# First-order desorption loss and the longest allowed purge

## 1. Premises and conventions

An intact metal amidinate is adsorbed on a flat oxide. "Intact" means that the molecule has kept all its ligands, so that one adsorbed molecule leaves as one gas molecule. The precursor dose ends at $t=0$ and the purge runs over $t\ge 0$.

- **P1. One kind of adsorbate.** All adsorbed molecules have the same desorption energy $E_d>0$ and the same prefactor $\nu>0$.
- **P2. First order.** A molecule adsorbed at time $t$ desorbs within the next interval $\Delta t$ with probability $q(\Delta t)=k_d\,\Delta t+o(\Delta t)$. This probability depends neither on $t$ nor on the molecule's past, and the molecules desorb independently of each other.
- **P3. Arrhenius rate at fixed temperature.** The rate constant is
$$k_d=\nu\,e^{-E_d/(k_BT)},\tag{1}$$
with constant $T$, and with $\nu$ and $E_d$ independent of coverage and temperature.
- **P4. No gain.** A desorbed molecule does not readsorb, and no other precursor molecule arrives during the purge.
- **P5. No other loss.** Adsorbed molecules neither decompose nor react during the purge.

Conventions:

- $E_d$ is an energy per molecule, and $\ln$ is the natural logarithm.
- The coverage $\theta(t)$ is the expected number of adsorbed molecules divided by their number at saturation. Its value at the start of the purge is $\theta_0>0$, which may lie below saturation.
- The loss fraction refers to the start of the purge, not to saturation:
$$f(t)=\frac{\theta_0-\theta(t)}{\theta_0}.\tag{2}$$
- The tolerated loss is $\varepsilon$, with $0<\varepsilon<1$.

**Question.** For which purge times $t$ is $f(t)\le\varepsilon$?

## 2. From one molecule to the rate law

Let $S(t)$ be the probability that a molecule present at $t=0$ is still adsorbed at $t$. To be adsorbed at $t+\Delta t$ it must be adsorbed at $t$ and then survive the interval. By P4 there is no way back from the gas, and by P5 there is no second way out. Hence
$$S(t+\Delta t)=S(t)\,[1-q(\Delta t)].$$

Subtract $S(t)$, divide by $\Delta t$ and insert P2:
$$\frac{S(t+\Delta t)-S(t)}{\Delta t}=-k_d\,S(t)+\frac{o(\Delta t)}{\Delta t}.$$

The last term vanishes as $\Delta t\to0$. The same relation written for the interval from $t-\Delta t$ to $t$ gives the same limit from the left, because $S$ is continuous: it changes by at most $q(\Delta t)$ over an interval $\Delta t$. Therefore
$$\frac{dS}{dt}=-k_d\,S,\qquad S(0)=1.$$

The expected number of remaining molecules is the initial number times $S$, since expectations add. Dividing by the number at saturation gives $\theta=\theta_0S$, and so
$$\frac{d\theta}{dt}=-k_d\,\theta,\qquad \theta(0)=\theta_0.\tag{3}$$

## 3. Coverage and loss during the purge

Multiply (3) by $e^{k_dt}$ and collect both terms on one side. By the product rule,
$$e^{k_dt}\frac{d\theta}{dt}+k_d\,e^{k_dt}\theta=\frac{d}{dt}\left(\theta\,e^{k_dt}\right)=0.$$

The bracket is constant in time. At $t=0$ it equals $\theta_0$, so
$$\theta(t)=\theta_0\,e^{-k_dt}.\tag{4}$$

Inserting (4) in (2) cancels $\theta_0$:
$$f(t)=1-e^{-k_dt}.\tag{5}$$

The fractional loss is thus the same for a saturated and for a partly covered surface.

**Check by counting the desorbed molecules.** The desorption rate in units of coverage is $k_d\theta$. Its integral over the purge, divided by $\theta_0$, is
$$\frac1{\theta_0}\int_0^t k_d\,\theta(t')\,dt'=\int_0^t k_d\,e^{-k_dt'}dt'=1-e^{-k_dt},$$
which agrees with (5).

**Mean residence time.** The probability density of the desorption time is $-dS/dt=k_de^{-k_dt}$. Integration by parts gives its mean,
$$\tau=\int_0^\infty t\,k_d\,e^{-k_dt}\,dt=\int_0^\infty e^{-k_dt}\,dt=\frac1{k_d}.\tag{6}$$

A purge of length $\tau$ loses the fraction $1-e^{-1}$.

## 4. The longest allowed purge

Start from the requirement and transform it by reversible steps:

1. $1-e^{-k_dt}\le\varepsilon$, by (5).
2. $e^{-k_dt}\ge1-\varepsilon$, by rearrangement.
3. $-k_dt\ge\ln(1-\varepsilon)$. Both sides of step 2 are positive because $\varepsilon<1$, and the logarithm is increasing.
4. $t\le-\ln(1-\varepsilon)/k_d$. Division by the negative number $-k_d$ reverses the inequality.

Define the positive number
$$\Lambda=-\ln(1-\varepsilon).$$

With (1) inserted for $k_d$, the result is
$$\boxed{\;t\le t_{\max}=\frac{\Lambda}{k_d}=-\frac{\ln(1-\varepsilon)}{\nu}\;e^{E_d/(k_BT)}\;}\tag{7}$$

Since each step can be reversed, (7) is both necessary and sufficient for $f(t)\le\varepsilon$. At $t=t_{\max}$ the loss equals $\varepsilon$.

**Consequence for growth per cycle.** Add the premise that the coreactant converts every remaining molecule, and that each one contributes the same amount of film. Growth per cycle is then proportional to $\theta(t)$. For equal $\theta_0$, a purge of length $t$ multiplies it by $e^{-k_dt}$ relative to the limit $t\to0$. Condition (7) keeps this factor at or above $1-\varepsilon$.

## 5. A simpler bound without the logarithm

Write the logarithm as an integral:
$$\Lambda=\int_0^\varepsilon\frac{dx}{1-x}.$$

For $0<x<\varepsilon$ the integrand lies between $1$ and $1/(1-\varepsilon)$. Hence
$$\varepsilon<\Lambda<\frac{\varepsilon}{1-\varepsilon}.\tag{8}$$

Two consequences follow.

- The purge time $\varepsilon/k_d=\varepsilon\tau$ is shorter than $t_{\max}$ and therefore meets the requirement.
- The right-hand inequality gives $\varepsilon/\Lambda>1-\varepsilon$. The simpler bound thus gives away less than the fraction $\varepsilon$ of the allowed time.

## 6. Scatter on a finite area

Equation (5) gives the expected loss. Let the area considered hold $N_0$ molecules at $t=0$. Assign to each molecule the value 1 if it has desorbed by time $t$, and 0 if not. This value has mean $f$. Its square equals itself, so its variance is $f-f^2$.

By P2 the molecules are independent, and their variances add to $N_0f(1-f)$. The lost fraction is the sum of the values divided by $N_0$, so its standard deviation is
$$\sigma_f=\sqrt{\frac{f(1-f)}{N_0}}.\tag{9}$$

At fixed $f$ the scatter falls as $N_0^{-1/2}$. The tolerance $\varepsilon$ in (7) applies to the mean.

## 7. Temperature, energy and prefactor

The logarithm of (7), with time and $1/\nu$ measured in the same unit, is
$$\ln t_{\max}=\ln\Lambda-\ln\nu+\frac{E_d}{k_BT}.$$

Differentiate with the other parameters fixed:
$$\frac{\partial\ln t_{\max}}{\partial T}=-\frac{E_d}{k_BT^2},\qquad
\frac{\partial\ln t_{\max}}{\partial E_d}=\frac1{k_BT},\qquad
\frac{\partial\ln t_{\max}}{\partial\ln\nu}=-1.$$

A hotter surface shortens the allowed purge, and stronger binding lengthens it. For a finite change $\Delta T$ with $T+\Delta T>0$, use
$$\frac1{T+\Delta T}-\frac1T=-\frac{\Delta T}{T(T+\Delta T)}$$
to obtain
$$\frac{t_{\max}(T+\Delta T)}{t_{\max}(T)}=\exp\left[-\frac{E_d\,\Delta T}{k_B\,T\,(T+\Delta T)}\right].\tag{10}$$

**When the purge time is prescribed.** Let the purge last $t_p>0$. Condition (7) reads $\nu t_p/\Lambda\le e^{E_d/(k_BT)}$. Taking logarithms gives the least desorption energy that meets the tolerance:
$$E_d\ge E_{\min}=k_BT\,\ln\frac{\nu t_p}{\Lambda}.\tag{11}$$

If $\nu t_p>\Lambda$, the logarithm is positive, and division by it gives the highest temperature:
$$T\le T_{\max}=\frac{E_d}{k_B\ln(\nu t_p/\Lambda)}.\tag{12}$$

If $\nu t_p\le\Lambda$, then $k_dt_p<\nu t_p\le\Lambda$ at every finite temperature, and (7) sets no upper temperature.

## 8. Two relaxed premises

**Temperature drift.** Replace the constant $T$ in P3 by a given continuous $T(t)$. Equation (3) then holds with $k_d(t)$, and the integrating factor becomes $\exp\int_0^tk_d\,dt'$. The steps of Sections 3 and 4 give the condition
$$\int_0^tk_d(t')\,dt'\le\Lambda.\tag{13}$$

Suppose that $T(t')\le T_h$ throughout the purge. Since $E_d>0$, $k_d$ increases with temperature, and the integral is at most $k_d(T_h)\,t$. A purge no longer than $t_{\max}(T_h)$ therefore meets the tolerance. The hottest temperature reached gives a safe setting.

**Several binding states.** Replace P1 by states $i$ with initial shares $w_i$, $\sum_iw_i=1$, and rate constants $k_i$. Molecules do not change state during the purge. Each state obeys (4), so
$$f(t)=1-\sum_iw_i\,e^{-k_it}.$$

The function $e^{-kt}$ is convex in $k$. Jensen's inequality, with the mean rate constant $\bar k=\sum_iw_ik_i$, gives
$$\sum_iw_i\,e^{-k_it}\ge e^{-\bar kt},\qquad\text{hence}\qquad f(t)\le1-e^{-\bar kt}.$$

A purge with $t\le\Lambda/\bar k$ therefore suffices.

The average must be taken over rate constants. If the states share $\nu$ and differ in energy, then $k_d$ is convex in $E_d$, and the rate constant at the mean energy is at most $\bar k$. The purge time computed from the mean energy is then at least $\Lambda/\bar k$, and the argument above does not secure any excess over $\Lambda/\bar k$.

## 9. Numerical illustration: intact amidinate on an oxide at 200 °C

Premises P1 to P5 are used. The desorption parameters are those of a model adsorbate, so the results belong to the model and not to a particular amidinate or oxide.

**Inputs.**

- Temperature: 200 °C. With the zero of the Celsius scale at 273.15 K, this is $T=$ 473.15 K.
- Tolerated loss: $\varepsilon=$ 0.05.
- Assumed prefactor: $\nu=$ 10¹³ s$^{-1}$.
- Assumed desorption energy: $E_d=$ 1.4 eV.

**Step 1: rate constant.** The thermal energy is $k_BT=$ 0.04077 eV, and $E_d/(k_BT)=$ 34.34. Equation (1) gives $k_d=$ 0.0122 s$^{-1}$, and (6) gives a mean residence time $\tau=$ 81.7 s.

**Step 2: longest purge.** The tolerance gives $\Lambda=$ 0.05129. From (7),

$t_{\max}=\Lambda\tau=$ **4.19 s**.

The simpler bound of Section 5 gives $\varepsilon\tau=$ 4.08 s, which is shorter, as (8) requires.

**Step 3: temperature.** A change of 10 K in either direction gives, by (10):

| $T$ (K) | $t_{\max}$ (s) |
|---|---|
| 463.15 | 8.79 |
| 473.15 | 4.19 |
| 483.15 | 2.06 |

If the surface may drift up to the highest temperature in the table, (13) makes the last entry the safe setting.

**Step 4: a purge that is too long.** Let the purge last $t_p=$ 10 s at 200 °C. This exceeds $t_{\max}$, and (5) gives a loss of 11.5 %. To keep the loss at $\varepsilon$ with this purge, (11) requires a desorption energy of at least 1.435 eV. With the assumed energy unchanged, (12) instead requires a temperature of at most 461.5 K.

The longest allowed purge $t_{\max}$ falls steeply as the surface gets hotter, here for desorption energies of 1.3, 1.4 and 1.5 eV with $\nu=$ 10¹³ s$^{-1}$ and $\varepsilon=$ 0.05 held fixed. Each curve crosses the horizontal line $t_p=$ 10 s at the highest temperature that this purge permits, and stronger binding moves the crossing to higher temperature.

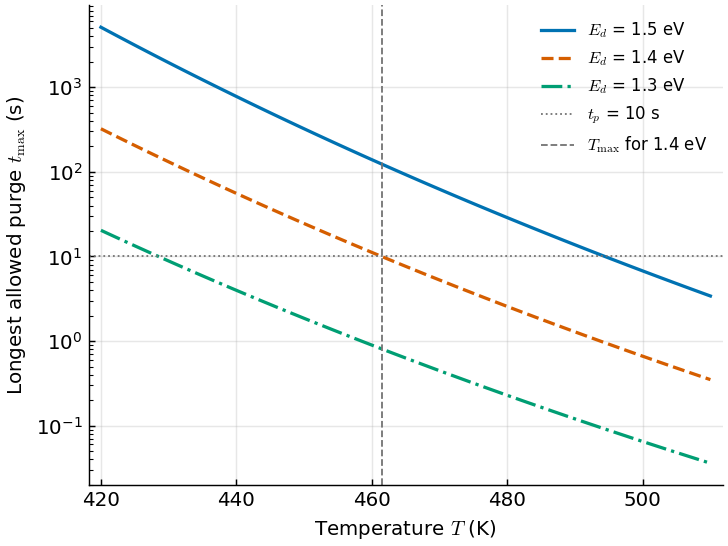

**Step 5: scatter.** Take an assumed initial density of 1 molecule per nm$^2$ on a square of side 1000 nm. It holds $N_0=$ 1.00 × 10⁶ molecules. At $t=t_{\max}$, (9) gives $\sigma_f=$ 2.18 × 10⁻⁴, to be compared with the mean loss of 0.05.

For this model adsorbate, a purge at 200 °C meets the tolerance if and only if it lasts no longer than 4.19 s.